## Asymmetric defect count in off-stoichiometric CoAl: a closed model

### Premises and statement

The B2 structure consists of two interpenetrating simple cubic sublattices with equally many sites. In perfect CoAl, cobalt fills one of them and aluminium the other. The model admits two point defects: a cobalt atom on an aluminium site (antisite, index A) and an empty cobalt site (vacancy, index V). Other point defects are excluded by premise.

The atomic fraction of aluminium is written $x_{\mathrm{Al}}=\tfrac12+\delta$, and $d=|\delta|$ is the excess of the majority species beyond one half. A lattice site is a site of either sublattice, occupied or empty. The statement to be shown has two parts.

1. In the state of lowest energy, the number of defects per lattice site is
$$c_A=d\quad(\delta<0),\qquad c_V=\frac{2d}{1+2d}\quad(\delta>0).$$
2. If the scattering of the defects adds, the residual resistivity has a V-shaped minimum at $\delta=0$. At $\delta=0$, the slopes of its two arms have magnitudes in the ratio $2s_V/s_A$, where $s_V$ and $s_A$ are the scattering strengths of one vacancy and one antisite. These initial slopes are unequal unless $s_A=2s_V$.

The smallest cell that shows both arms has four atoms. The same solution with more atoms gives the composition with 50.5 percent Al.

### Atom balance and selection by energy

Let a cell have $S$ sites on each sublattice, $n_A$ antisites and $n_V$ vacancies. Its atom numbers are
$$N_{\mathrm{Co}}=S-n_V+n_A,\qquad N_{\mathrm{Al}}=S-n_A .$$
The number of sites is free, because atoms can be placed on additional sites while others stay empty. Subtraction removes $S$:
$$D\equiv N_{\mathrm{Co}}-N_{\mathrm{Al}}=2n_A-n_V. \tag{1}$$
One antisite therefore shifts the balance by two atoms and one vacancy shifts it by one. This is the origin of the asymmetry.

Equation (1) fixes one combination of $n_A$ and $n_V$. The other is fixed by the energy. Let each pair of sites contribute $-\varepsilon_0$, and let each defect add $u_A$ or $u_V$ independently of its position. With $S=N_{\mathrm{Al}}+n_A$ and $n_V=2n_A-D$,
$$E=-S\varepsilon_0+n_Au_A+n_Vu_V=\text{const}+n_AE_T,\qquad E_T=u_A+2u_V-\varepsilon_0 .$$
The constant depends on the atom numbers alone. $E_T$ is the energy of a triple defect, which is one antisite and two vacancies created together with one new pair of sites at fixed atom numbers. The premise $E_T>0$ makes the lowest energy the one with the smallest $n_A$ allowed by $n_A\ge0$ and $n_V\ge0$.

For an even total of $2N$ atoms, $D$ is even, and the minimum is
$$n_A=\max(0,D/2),\qquad n_V=\max(0,-D). \tag{2}$$
The two kinds of defect do not coexist in this state. Since $N_{\mathrm{Al}}=2N(\tfrac12+\delta)$, the imbalance is $D=-4N\delta$. Hence there are $2Nd$ antisites on the cobalt-rich side and $4Nd$ vacancies on the aluminium-rich side. Per atom, the counts are $d$ and $2d$, in the ratio 1 to 2 at every $d$ for which both cells exist.

The number of lattice sites is $2S=2(N_{\mathrm{Al}}+n_A)$. It equals $2N$ on the cobalt-rich side and $2N(1+2d)$ on the aluminium-rich side. Division by it gives the two formulas of the statement. The denominator $1+2d$ comes from the additional sites that the vacancies bring with them.

### The four-atom cell

The smallest imbalance at an even number of atoms is $D=\pm2$. Both species are present on both sides if $N\ge2$, so the smallest model has $2N=4$ atoms and $d=1/4$.

| Cell | Co atoms | Al atoms | lattice sites | defects | defects per site |
|---|---|---|---|---|---|
| cobalt-rich | 3 | 1 | 4 | 1 antisite | 1/4 |
| stoichiometric | 2 | 2 | 4 | none | 0 |
| aluminium-rich | 1 | 3 | 6 | 2 vacancies | 1/3 |

The general formulas give $d=1/4$ and $2d/(1+2d)=(1/2)/(3/2)=1/3$, in agreement with the count.

The excited states of this cell can be listed as well. Let $q$ be the number of triple defects added to the lowest state, and let $y=e^{-E_T/k_BT}$. Each state is weighted by the number of ways to place its defects, $\binom{S}{n_A}\binom{S}{n_V}$, and by $y^q$. The partition functions, relative to the lowest energy of each cell, are
$$Z_{\text{Co-rich}}=2+9y+4y^2,\qquad Z_0=1+9y+6y^2,\qquad Z_{\text{Al-rich}}=3+4y .$$
The mean number of added triple defects is $\langle q\rangle=y\,\mathrm d\ln Z/\mathrm dy$, which gives
$$\langle q\rangle_{\text{Co-rich}}=\frac{9y+8y^2}{2+9y+4y^2},\quad
\langle q\rangle_0=\frac{9y+12y^2}{1+9y+6y^2},\quad
\langle q\rangle_{\text{Al-rich}}=\frac{4y}{3+4y}.$$
All three vanish as $y\to0$, and the table is recovered.

### The cells for the chosen composition

For any $N\ge2$, the cells with $D=\pm2$ have $d=1/(2N)$. One antisite on $2N$ sites then stands against two vacancies on $2N+2$ sites. An aluminium content of 50.5 percent means $d=$ 0.00500, hence $N=$ 100.

| Quantity | 49.5 percent Al | 50.5 percent Al |
|---|---|---|
| Co atoms | 101 | 99 |
| Al atoms | 99 | 101 |
| lattice sites | 200 | 202 |
| defects | 1 antisite | 2 vacancies |
| defects per site | 0.00500 | 0.00990 |

The ratio of the two defect fractions is $2/(1+2d)=$ 1.980. It tends to 2 as $d\to0$, and it is 4/3 in the four-atom cell.

### From counts to resistance

A model conductor turns the counts into a resistivity. It is a line with one spin-degenerate channel. Each lattice site occupies a length $b$ of the line, and each channel has a cross-section $\mathcal A$. The defects are its only scatterers. A defect transmits the probability $\tau$ and reflects $1-\tau$. Phases are lost between defects, so that intensities, not amplitudes, are combined.

Let $f$ and $g$ be the right-moving and left-moving intensities to the left of a defect, and $f'$ and $g'$ those to its right. Then
$$f'=\tau f+(1-\tau)g',\qquad g=(1-\tau)f+\tau g'.$$
Solving for $f'$ and $g'$ gives
$$\begin{pmatrix}f'\\g'\end{pmatrix}=(\mathbb 1+sJ)\begin{pmatrix}f\\g\end{pmatrix},\qquad s=\frac{1-\tau}{\tau},\qquad J=\begin{pmatrix}-1&1\\-1&1\end{pmatrix}.$$
Because $J^2=0$, the product for any sequence of defects is
$$\prod_i(\mathbb 1+s_iJ)=\mathbb 1+\Sigma J,\qquad \Sigma=\sum_i s_i .$$
The order of the defects does not matter. With no intensity entering from the right, $g'=0$, and the total transmission is $\mathcal T=1/(1+\Sigma)$. Therefore $(1-\mathcal T)/\mathcal T=\Sigma$.

The Landauer resistance of the line without its contact resistance is
$$R=\frac{h}{2e^2}\,\frac{1-\mathcal T}{\mathcal T}=\frac{h}{2e^2}\,(n_As_A+n_Vs_V).$$
Additivity is thus a result of this model and needs no restriction to small $d$. The length is $2Sb$, so the resistivity $\rho=R\mathcal A/(2Sb)$ becomes
$$\rho=\rho_0(c_As_A+c_Vs_V),\qquad \rho_0=\frac{h}{2e^2}\frac{\mathcal A}{b}. \tag{3}$$

### The two arms

Inserting the lowest-energy counts into equation (3) gives
$$\rho(\delta)=\begin{cases}\rho_0s_A\,d, & \delta<0,\\[4pt] \rho_0s_V\,\dfrac{2d}{1+2d}, & \delta>0,\end{cases}\qquad \rho(0)=0. \tag{4}$$
For $0<\tau<1$ both strengths are positive, and $\rho$ rises on either side of $\delta=0$. The one-sided slopes are
$$\left.\frac{\mathrm d\rho}{\mathrm d\delta}\right|_{0^-}=-\rho_0s_A,\qquad \left.\frac{\mathrm d\rho}{\mathrm d\delta}\right|_{0^+}=2\rho_0s_V .$$
Three consequences follow.

**Equal scatterers.** If $s_A=s_V$, the aluminium-rich arm starts with twice the slope of the cobalt-rich arm. This factor comes from the lowest-energy defect count.

**Equal slopes.** The initial slopes have equal magnitude if $s_A=2s_V$. In terms of the transmissions, this condition reads
$$\tau_A=\frac{\tau_V}{2-\tau_V}.$$
For a still smaller $\tau_A$, the cobalt-rich arm is the steeper one. The defect count therefore does not determine by itself which arm is steeper.

**Curvature.** The cobalt-rich arm is straight. The aluminium-rich arm has the second derivative $-8\rho_0s_V/(1+2d)^3$ and bends downwards. Even when the initial slopes agree, the cobalt-rich resistivity exceeds the aluminium-rich one at the same $d$ by $2\rho_0s_Ad^2/(1+2d)$. The curvature stems from the length of the line: the resistance at a fixed number of atoms is proportional to $d$ on both sides, while the vacancies lengthen the line by the factor $1+2d$.

### Numbers for the model line

The following parameters are assumed: $\mathcal A=$ 0.1 nm², $b=$ 0.25 nm and $\tau_V=$ 0.8. They give $\rho_0=$ 516 µΩ cm and $s_V=$ 0.250. The antisite transmission $\tau_A$ takes three values: the assumed values 0.8 (equal scatterers) and 0.5 (strong antisites), and between them the value for equal slopes. The resistivities belong to the model line; the composition enters through the defect fractions.

| $\tau_A$ | $s_A$ | $\rho$ at 49.5 percent Al (µΩ cm) | $\rho$ at 50.5 percent Al (µΩ cm) | initial slope ratio $2s_V/s_A$ |
|---|---|---|---|---|
| 0.8 | 0.250 | 0.645 | 1.28 | 2 |
| 0.667 | 0.500 | 1.29 | 1.28 | 1 |
| 0.5 | 1 | 2.58 | 1.28 | 0.500 |

In the first row the aluminium-rich alloy has the higher resistivity, and in the last row the cobalt-rich alloy has it. In the middle row the two values differ by the factor $1+2d=$ 1.010, although the initial slopes are equal.

The plot below shows the resistivity of equation (4) against the aluminium content for the three values of $\tau_A$, with $\tau_V=$ 0.8, $\mathcal A=$ 0.1 nm² and $b=$ 0.25 nm held fixed. The three curves share the aluminium-rich arm, which bends downwards, while the straight cobalt-rich arm becomes steeper as $\tau_A$ decreases.

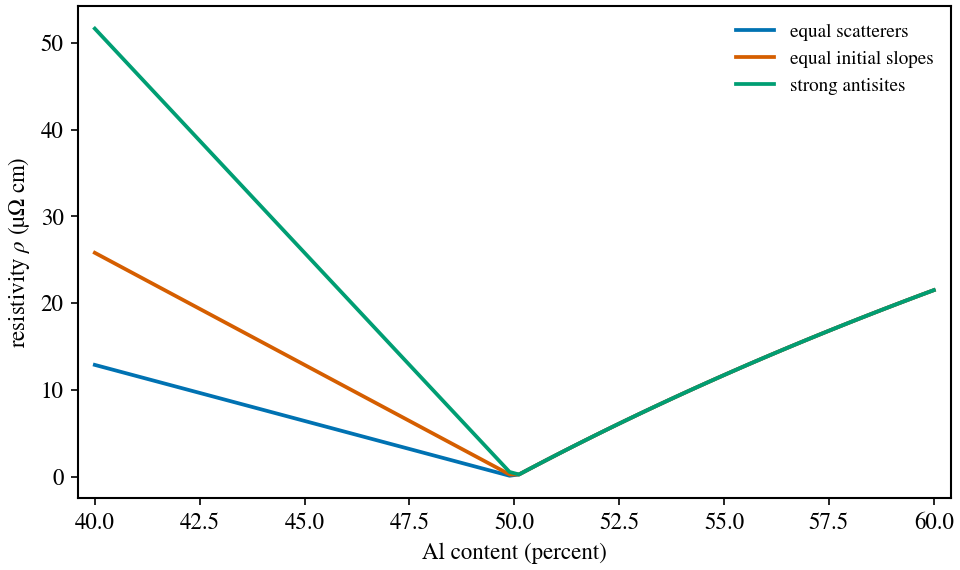

The count also matters when a strength is extracted from a resistivity. If the vacancy fraction at 50.5 percent Al were set equal to $d$, the strength obtained from $\rho/(\rho_0d)$ would be 0.495 instead of 0.250. It would be too large by the factor $2/(1+2d)$.

### Frozen-in triple defects at the tip

Equation (4) uses the state of lowest energy. If the defects are in equilibrium at a temperature $T$ and are then frozen in, triple defects remain and round the tip of the V. Adding one triple defect changes the weight of a state by the factor
$$\frac{w_{q+1}}{w_q}=y\,\frac{(S+1)^2(S-n_V)}{(n_A+1)(n_V+1)(n_V+2)} .$$
In a large crystal the most probable state is the one where this factor equals 1. With the sublattice fractions $a=n_A/S$ and $v=n_V/S$, this condition and the atom balance become
$$a\,v^2=(1-v)\,y,\qquad a=v\left(\tfrac12+\delta\right)-2\delta. \tag{5}$$
The fractions per lattice site are $c_A=a/2$ and $c_V=v/2$.

At $\delta=0$, equation (5) gives $v=2a$ and $4a^3=(1-2a)y$, so that $a\to(y/4)^{1/3}$ as $y\to0$. At fixed $d>0$, the minority defect follows from inserting the lowest-energy value of the majority defect:
$$a\to\frac{(1-4d^2)\,y}{16d^2}\quad(\delta>0),\qquad v\to\sqrt{\frac{y}{2d}}\quad(\delta<0).$$
The rounding is asymmetric too. The minority defect vanishes in proportion to $y$ on the aluminium-rich side and to $\sqrt y$ on the cobalt-rich side.

For an equilibration temperature of 1000 K and an assumed triple-defect energy of 2 eV, $y=$ 8.33 × 10⁻¹¹. The solutions of equation (5), with the resistivity for equal scatterers from equation (3), are as follows.

| Al content (percent) | $a$ | $v$ | $\rho$ (µΩ cm) |
|---|---|---|---|
| 49.5 | 0.0100 | 9.10 × 10⁻⁵ | 0.654 |
| 50 | 2.75 × 10⁻⁴ | 5.50 × 10⁻⁴ | 0.0532 |
| 50.5 | 2.08 × 10⁻⁷ | 0.0198 | 1.28 |

The tip is lifted from zero, but it stays below one tenth of either neighbouring value. At both off-stoichiometric compositions, the resistivity differs from equation (4) by less than 2 percent.

### Comparison with the general statement

The four-atom cell and the large crystal give the same lowest-energy fractions, $d$ and $2d/(1+2d)$, because equations (1) and (2) contain no reference to size. A finite cell restricts the values of $d$ to multiples of $1/(2N)$; the formulas at these values are unchanged.

The thermal corrections do depend on size. At stoichiometry, $\langle q\rangle_0$ tends to $9y$ in the four-atom cell, whereas the antisite fraction of the large crystal tends to $(y/4)^{1/3}$. Both vanish as $y\to0$, and the V-shaped curve of equation (4) is their common limit.

The defect fractions rest on the two admitted defects, on position-independent defect energies and on $E_T>0$. The resistivity rests in addition on phase loss between defects and on strengths $s_A$ and $s_V$ that do not change with composition. Under these premises, the V shape follows from the change of defect type at $\delta=0$, and the ratio of its initial slopes is the counting factor 2 multiplied by $s_V/s_A$.